# Steady coverage under Eley–Rideal abstraction: limits and scaling

## The site balance

**Student:** A beam of hydrogen atoms strips adsorbed hydrogen from a surface. If I double the flux, I double the stripping. Why should the coverage stay where it was?

**Lecturer:** Because you double the supply as well. To prove that this settles it, we need premises. The surface has $n$ equivalent, independent sites per unit area. Each is empty or holds one H atom, and $\theta$ is the occupied fraction. The flux $\Phi$ is the number of atoms arriving per unit time on unit area of the surface plane. An empty site captures an atom at the rate $\Phi\sigma_a$. An occupied site is emptied at the rate $\Phi\sigma_r$ by Eley–Rideal abstraction: the incident atom combines directly with the adsorbed one, and the two leave as H$_2$.

The cross-sections $\sigma_a$ and $\sigma_r$ are positive, refer to a fixed direction and energy distribution of the beam, and depend on neither $\theta$ nor $\Phi$. Unreacted atoms leave, and molecules do not readsorb. For now there is no thermal desorption, and an emptied site can react again at once. Gain minus loss gives

$$\frac{d\theta}{dt}=\Phi\sigma_a(1-\theta)-\Phi\sigma_r\theta. \tag{1}$$

**Student:** Surely I can't choose the cross-sections freely. With large enough values, more atoms would react than arrive.

**Lecturer:** That sets a bound. An incident atom sticks with probability $n\sigma_a(1-\theta)$ and abstracts with probability $n\sigma_r\theta$. The sum is linear in $\theta$, so it stays at or below one for every coverage if it does so at both ends: $n\sigma_a\le1$ and $n\sigma_r\le1$.

For numbers, take a model of hydrogenated diamond at $T$ = 700 K under a flux of 10¹⁶ cm$^{-2}$ s$^{-1}$. We assume $n$ = 2 × 10¹⁵ cm$^{-2}$, $\sigma_a$ = 4 × 10⁻¹⁶ cm$^2$ and $\sigma_r$ = 2 × 10⁻¹⁷ cm$^2$. Then $n\sigma_a$ = 0.80 and $n\sigma_r$ = 0.040, both within the bound. Every number that follows belongs to this model.

## What the dimensions decide

**Student:** How much can you say without solving anything?

**Lecturer:** Apart from the dimensionless starting coverage $\theta_i$, we have five quantities: $t$, $\Phi$, $\sigma_a$, $\sigma_r$ and $n$. They are built from two dimensions, area and time, so Buckingham's theorem leaves three independent groups. With $\sigma=\sigma_a+\sigma_r$, choose

$$r=\frac{\sigma_r}{\sigma_a},\qquad \Phi\sigma t,\qquad n\sigma_a.$$

The density $n$ is absent from (1), so the third group cannot affect the coverage. Now suppose there is a steady state that forgets $\theta_i$. It does not contain $t$, and then no quantity is left to cancel the time dimension of $\Phi$. The steady coverage must be a function of $r$ alone.

**Student:** You supposed the steady state. Dimensions don't prove that it exists.

**Lecturer:** For that we solve (1). Its right side is $\Phi\sigma_a-\Phi\sigma\theta$, which is linear in $\theta$. At constant flux,

$$\theta(t)=\theta_s+(\theta_i-\theta_s)\,e^{-kt}, \tag{2}$$

$$\theta_s=\frac{\sigma_a}{\sigma_a+\sigma_r},\qquad k=\Phi(\sigma_a+\sigma_r). \tag{3}$$

For any positive flux, every starting coverage tends to the same $\theta_s$, and it does so at the rate $k$.

**Student:** What if my beam is pulsed? Then the pulse length is a second time scale.

**Lecturer:** It drops out. Use the fluence $F=\int_0^t\Phi\,dt'$ as the variable. Equation (1) becomes $d\theta/dF=\sigma_a-\sigma\theta$, so (2) holds with $kt$ replaced by $\sigma F$. Two exposures with the same starting coverage and the same fluence end at the same coverage, however the atoms are spread in time.

## Weak and strong abstraction

**Student:** Then take the one parameter that is left. What happens at its extremes?

**Lecturer:** Write $\theta_s=1/(1+r)$ and expand the geometric series, in $r$ on one side and in $1/r$ on the other:

$$\theta_s=1-r+r^2-\dots\quad(r<1),$$

$$\theta_s=\frac1r-\frac1{r^2}+\dots\quad(r>1).$$

For small $r$ the surface is nearly full, and the empty fraction $v_s=1-\theta_s=r\theta_s$ is $r$ to leading order. For large $r$ it is nearly bare. The rate is $k=\Phi\sigma_a(1+r)=\Phi\sigma_r(1+1/r)$, so in each limit the larger cross-section sets the rate and the smaller supplies the correction. The two regimes map onto each other, since $\theta_s(1/r)=1-\theta_s(r)$.

**Student:** Calling $r=1$ the crossover looks like a convention to me.

**Lecturer:** It is where the leading terms, $1$ and $1/r$, meet. It is also where the coverage responds most strongly to a fractional change of $r$, because

$$\frac{d\theta_s}{d\ln r}=-\theta_s(1-\theta_s).$$

The magnitude of this slope has its maximum, $1/4$, at $\theta_s=1/2$, which is $r=1$.

Our model has $r$ = 0.0500, on the side of weak abstraction. Its coverage is $\theta_s$ = 0.952, and the empty fraction is 0.0476, or 9.52 × 10¹³ empty sites per cm$^2$. The first-order form $1-r$ falls short of $\theta_s$ by $r^2/(1+r)$, which is 0.00238.

## Short and long times

**Student:** I object to the rate. Adsorption and abstraction occur one after the other, so the slow step should control the kinetics. You add the rates, and the fast step wins.

**Lecturer:** Raise the coverage by $\delta$ above $\theta_s$. The gain falls by $\Phi\sigma_a\delta$ and the loss rises by $\Phi\sigma_r\delta$. Both changes push the coverage back, so their rates add.

Your slow step appears in the initial slope. Expand (2) for $kt\ll1$, first from a full surface and then from a bare one:

$$\theta=1-\Phi\sigma_rt\left(1-\frac{kt}{2}+\dots\right)\quad(\theta_i=1),$$

$$\theta=\Phi\sigma_at\left(1-\frac{kt}{2}+\dots\right)\quad(\theta_i=0).$$

The full surface starts to empty at the rate $\Phi\sigma_r$, which is slow when $r$ is small. But it has just the distance $\sigma_r/\sigma$ to travel, and distance divided by slope is $1/k$. The bare surface travels $\sigma_a/\sigma$ with the slope $\Phi\sigma_a$, which gives $1/k$ again. In both cases the initial tangent meets the plateau at $t=1/k$, so that is the crossover in time.

Beyond it the remaining distance dies away as $e^{-kt}$, and it falls to a fraction $\varepsilon$ of its starting value at $t=\ln(1/\varepsilon)/k$. The model gives $k$ = 4.20 s$^{-1}$ and $1/k$ = 0.238 s, which corresponds to a fluence $1/\sigma$ = 2.38 × 10¹⁵ cm$^{-2}$. Reaching $\varepsilon$ = 0.01 takes 1.10 s.

**Student:** So does the slow step control nothing in the steady state?

**Lecturer:** It controls the turnover. A site waits a mean time $1/(\Phi\sigma_a)$ to be filled and then a mean time $1/(\Phi\sigma_r)$ to be emptied. For a complete cycle the times add:

$$t_c=\frac1{\Phi\sigma_a}+\frac1{\Phi\sigma_r}=\frac1{\Phi\sigma_e},\qquad \sigma_e=\frac{\sigma_a\sigma_r}{\sigma_a+\sigma_r}. \tag{4}$$

The occupied share of $t_c$ is $\sigma_a/\sigma$, which reproduces (3). Each cycle consumes two incident atoms and releases one molecule. The outgoing molecular flux is therefore $J=n/t_c=n\Phi\sigma_e$, and the fraction of incident atoms that recombine is

$$\gamma=\frac{2J}{\Phi}=2n\sigma_e.$$

This is the harmonic mean of $n\sigma_a$ and $n\sigma_r$, so our bound keeps it at or below one. Its limits are $\gamma=2n\sigma_r(1-r+\dots)$ for small $r$ and $\gamma=2n\sigma_a(1-1/r+\dots)$ for large $r$. Here the smaller cross-section leads, as you expected.

**Student:** Could the cycle time and the relaxation time coincide for some $r$?

**Lecturer:** No. From (3) and (4),

$$kt_c=\frac{(1+r)^2}{r}=4+\frac{(1-r)^2}{r}\ge4.$$

In the model $t_c$ = 5.25 s, or 22.1 relaxation times, with $J$ = 3.81 × 10¹⁴ cm$^{-2}$ s$^{-1}$ and $\gamma$ = 0.0762.

To see how fast the adsorbed atoms are replaced, label those present at one instant of the steady state, without changing their cross-section. The beam brings no labelled atoms, so their number decays as $e^{-\Phi\sigma_rt}$, with a lifetime of 5 s, while $\theta$ stays at $\theta_s$. This lifetime is $k/(\Phi\sigma_r)=1+1/r$ relaxation times. For small $r$, as in our model, the total coverage therefore settles before the adsorbed atoms have been replaced.

## Low flux

**Student:** I still don't believe in independence of flux. Turn the beam down toward zero. Your formula keeps a hot surface covered with almost nothing arriving.

**Lecturer:** In that limit $1/k$ diverges, so a thermal process that we left out has unlimited time to act. Let us add one. Suppose that pairs of adsorbed atoms leave as H$_2$, and that the atoms stay randomly distributed, so that a given pair of sites is occupied with probability $\theta^2$. Then

$$\frac{d\theta}{dt}=\Phi\sigma_a(1-\theta)-\Phi\sigma_r\theta-k_d\theta^2,\qquad k_d=\nu\,e^{-E_d/k_BT}. \tag{5}$$

Here $k_B$ is Boltzmann's constant, and $k_d$ counts atoms lost per site and unit time at full coverage, so it includes the two atoms per molecule. We assume $\nu$ = 10¹³ s$^{-1}$ and $E_d$ = 3.0 eV, and we take both cross-sections to be independent of temperature.

There is now a second quantity with the dimension of a rate, so the dimensional argument allows one more group. Write the new steady coverage as $\theta^*=\theta_sy$, set (5) to zero and divide by $\Phi\sigma_a$:

$$1-y-Dy^2=0,\qquad D=\frac{k_d\theta_s}{k}=\frac{\Phi_{\rm lo}}{\Phi},\qquad \Phi_{\rm lo}=\frac{k_d\sigma_a}{\sigma^2}. \tag{6}$$

The positive root is

$$y=\frac{2}{1+\sqrt{1+4D}}. \tag{7}$$

**Student:** That depends on the flux at every flux. You have lost your result.

**Lecturer:** I have gained its range. For small $D$, write (6) as $y=1-Dy^2$ and iterate from $y=1$:

$$y=1-D+2D^2-\dots$$

The leading correction to (3) falls as $1/\Phi$. For large $D$, put $y=z/\sqrt D$. Then $z^2+z/\sqrt D=1$, so $z=1-1/(2\sqrt D)+\dots$, and

$$\theta^*=\sqrt{\frac{\Phi\sigma_a}{k_d}}-\frac{\Phi\sigma}{2k_d}+\dots$$

The coverage now vanishes as the square root of the flux. Abstraction is absent from the leading term, in which adsorption balances thermal desorption, and first enters through the correction.

The leading terms $y=1$ and $y=D^{-1/2}$ meet at $D=1$, that is at $\Phi=\Phi_{\rm lo}$, where $y=(\sqrt5-1)/2$. Differentiating (7) gives the local exponent of the flux dependence,

$$\frac{d\ln\theta^*}{d\ln\Phi}=\frac12\left(1-\frac1{\sqrt{1+4D}}\right),$$

which runs from $1/2$ at low flux to $0$ at high flux. Your objection comes down to the order of two limits. Sending $k_d$ to zero first leaves $\theta_s$ at any positive flux, whereas sending $\Phi$ to zero first leaves a bare surface.

**Student:** Does the rate of approach change at the same place?

**Lecturer:** It depends on the same group. Linearise (5) about $\theta^*$. Small deviations decay at the rate

$$k'=k+2k_d\theta^*=k\sqrt{1+4D}. \tag{8}$$

For small $D$ this is $k(1+2D+\dots)$. For large $D$ it is $2\sqrt{\Phi\sigma_ak_d}\,[1+1/(8D)+\dots]$, so the rate also changes from one power of the flux to another, from $\Phi$ to $\Phi^{1/2}$. These two leading terms meet at $D=1/4$.

At 700 K the model has $k_d$ = 2.52 × 10⁻⁹ s$^{-1}$ and $\Phi_{\rm lo}$ = 5.71 × 10⁶ cm$^{-2}$ s$^{-1}$. At our flux $D$ = 5.71 × 10⁻¹⁰, and to first order that is the fractional loss of coverage.

**Student:** Suppose I care about the empty sites, because that is where another species could bind. Is $D\ll1$ still enough?

**Lecturer:** Not when $r$ is small. The empty fraction is $v=1-\theta_sy$. With $v_s=r\theta_s$, its expansion is

$$v=v_s+\theta_sD+\dots=v_s\left(1+\frac Dr+\dots\right).$$

The relative correction is $D/r$, so you need $D\ll r$. For $r<1$ the empty fraction doubles when $y=1-r$, and (6) puts that at

$$D=\frac{r}{(1-r)^2}.$$

In the model this is $D$ = 0.0554, and the coverage there is still 0.905. The empty sites have a crossover of their own, at a higher flux than $\Phi_{\rm lo}$. At 700 K and our flux, $D/r$ = 1.14 × 10⁻⁸, so the stricter condition is met too.

## Temperature

**Student:** Then how hot must the surface be before any of this matters?

**Lecturer:** Solve $D=\nu\theta_se^{-E_d/k_BT}/k$ for the temperature. A chosen value $D_0$, smaller than $\nu\theta_s/k$, is reached at

$$T=\frac{E_d}{k_B\ln\left[\nu\theta_s/(kD_0)\right]}. \tag{9}$$

At our flux the empty fraction doubles at 1111 K, and $D=1$ is reached at 1224 K. The flux enters (9) through a logarithm: ten times the flux moves the second temperature to 1331 K. Equations (6) to (8) give these values at the original flux:

| $T$ (K) | $D$ | $\theta^*$ | $1-\theta^*$ | $k'$ (s$^{-1}$) |
|---|---|---|---|---|
| 700 | 5.71 × 10⁻¹⁰ | 0.952 | 0.0476 | 4.20 |
| 1100 | 0.0408 | 0.916 | 0.0836 | 4.53 |
| 1200 | 0.570 | 0.678 | 0.322 | 7.61 |
| 1400 | 36.0 | 0.146 | 0.854 | 50.6 |

**Student:** All of that hangs on a barrier that you assumed, and it sits in an exponent.

**Lecturer:** We can calculate how much hangs on it. At 700 K, lowering $E_d$ by $k_BT\ln10$ = 0.139 eV multiplies $\Phi_{\rm lo}$ and $D$ by ten. To bring $D$ up to one at this temperature and our flux, with $\nu$ unchanged, the barrier would have to drop to $k_BT\ln(\nu\theta_s/k)$ = 1.72 eV. For any barrier above that value, $D$ is below one by a factor of ten for each 0.139 eV of excess.

## High flux

**Student:** So raising the flux makes (3) better without limit?

**Lecturer:** Within (5), yes. But we also assumed that an emptied site can react again at once. Replace that premise. After an abstraction, let the site be unreactive until it recovers, at the rate $1/\tau$, with an assumed $\tau$ = 1 ps. Sites emptied by thermal desorption remain reactive. If $b$ is the unreactive fraction,

$$\frac{d\theta}{dt}=\Phi\sigma_a(1-\theta-b)-\Phi\sigma_r\theta-k_d\theta^2,\qquad \frac{db}{dt}=\Phi\sigma_r\theta-\frac b\tau.$$

In the steady state $b=\Phi\sigma_r\tau\theta^*$. Insert this, put $\theta^*=\theta_sy$ and divide by $\Phi\sigma_a$ as before:

$$1-(1+B)y-Dy^2=0,\qquad B=\frac{\tau}{t_c}=\frac{\Phi}{\Phi_{\rm hi}},\qquad \Phi_{\rm hi}=\frac1{\sigma_e\tau}. \tag{10}$$

The new group $B$ compares the recovery time with the cycle time (4).

For $D=0$ the solution is $y=1/(1+B)$. It behaves as $1-B+\dots$ for small $B$ and as $1/B-1/B^2+\dots$ for large $B$, and the crossover at $B=1$ has half the coverage $\theta_s$. Far above it, $\theta^*$ approaches $1/(\Phi\sigma_r\tau)$, because the sites spend most of each cycle recovering. The molecular flux

$$J=n\Phi\sigma_r\theta^*=\frac n\tau\,\frac{B}{1+B}$$

then saturates at one molecule per site per recovery time. The model gives $\Phi_{\rm hi}$ = 5.25 × 10²⁸ cm$^{-2}$ s$^{-1}$, and at our flux $B$ = 1.90 × 10⁻¹³.

**Student:** Now the coverage falls at both ends. Is there any plateau left between them?

**Lecturer:** Write (10) as $1-y=By+Dy^2$. When both groups are small, we may set $y=1$ on the right, and to first order

$$1-y=\frac{\Phi}{\Phi_{\rm hi}}+\frac{\Phi_{\rm lo}}{\Phi}.$$

The product of the two terms does not depend on the flux, so their sum is smallest when they are equal. That happens at $\Phi=\sqrt{\Phi_{\rm lo}\Phi_{\rm hi}}$, where the deficit is $2\sqrt{\Phi_{\rm lo}/\Phi_{\rm hi}}$. A plateau therefore exists when $\Phi_{\rm lo}\ll\Phi_{\rm hi}$. For the model at 700 K, the smallest deficit is 2.09 × 10⁻¹¹, at a flux of 5.47 × 10¹⁷ cm$^{-2}$ s$^{-1}$.

Now allow a small fractional deficit $\varepsilon$, with $\varepsilon^2\gg\Phi_{\rm lo}/\Phi_{\rm hi}$. At each edge of the allowed range one term dominates, so to leading order

$$\frac{\Phi_{\rm lo}}{\varepsilon}<\Phi<\varepsilon\,\Phi_{\rm hi}.$$

With $\varepsilon$ = 0.01, the range runs from about 5.7 × 10⁸ to about 5.2 × 10²⁶ cm$^{-2}$ s$^{-1}$.

## The regimes together

**Student:** Then there are four groups that govern the coverage, each with its own crossover.

**Lecturer:** Yes, and these are their limits:

| Group | Small | Large | Crossover |
|---|---|---|---|
| $r$ | $\theta_s\approx1-r$ | $\theta_s\approx1/r-1/r^2$ | $\sigma_r=\sigma_a$ |
| $kt$, with $\theta_i=0$ and $B=D=0$ | $\theta\approx\Phi\sigma_at(1-kt/2)$ | $\theta=\theta_s(1-e^{-kt})$ | $t=1/k$ |
| $D$, with $B=0$ | $y\approx1-D$ | $y\approx D^{-1/2}-1/(2D)$ | $\Phi=\Phi_{\rm lo}$ |
| $B$, with $D=0$ | $y\approx1-B$ | $y\approx1/B-1/B^2$ | $\Phi=\Phi_{\rm hi}$ |

For equivalent, independent sites with constant cross-sections, no thermal desorption and immediate recovery, the steady coverage is $\sigma_a/(\sigma_a+\sigma_r)$ at any positive flux, and it is approached at the rate $\Phi(\sigma_a+\sigma_r)$. With second-order desorption and a finite recovery time, the steady coverage keeps that value for $\Phi_{\rm lo}\ll\Phi\ll\Phi_{\rm hi}$, lowered to first order by the fraction $B+D$.

Compare the full solution of (10) with its leading terms, plotted against the flux for our model at 700 K with $\tau$ = 1 ps. The leading terms rise as $\theta_s/\sqrt D$ below $\Phi_{\rm lo}$, stay on the plateau $\theta_s$ = 0.952 for about 22 decades of flux, and fall as $\theta_s/B$ above $\Phi_{\rm hi}$. The full coverage follows them except around the two crossovers, where it rounds the corners, passing through 0.62 of $\theta_s$ at $\Phi_{\rm lo}$ and half of $\theta_s$ at $\Phi_{\rm hi}$.

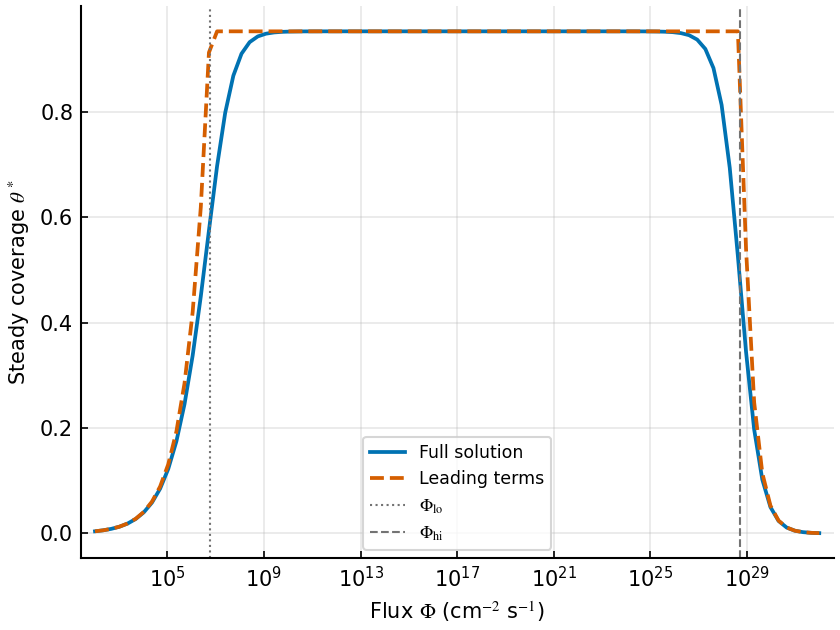

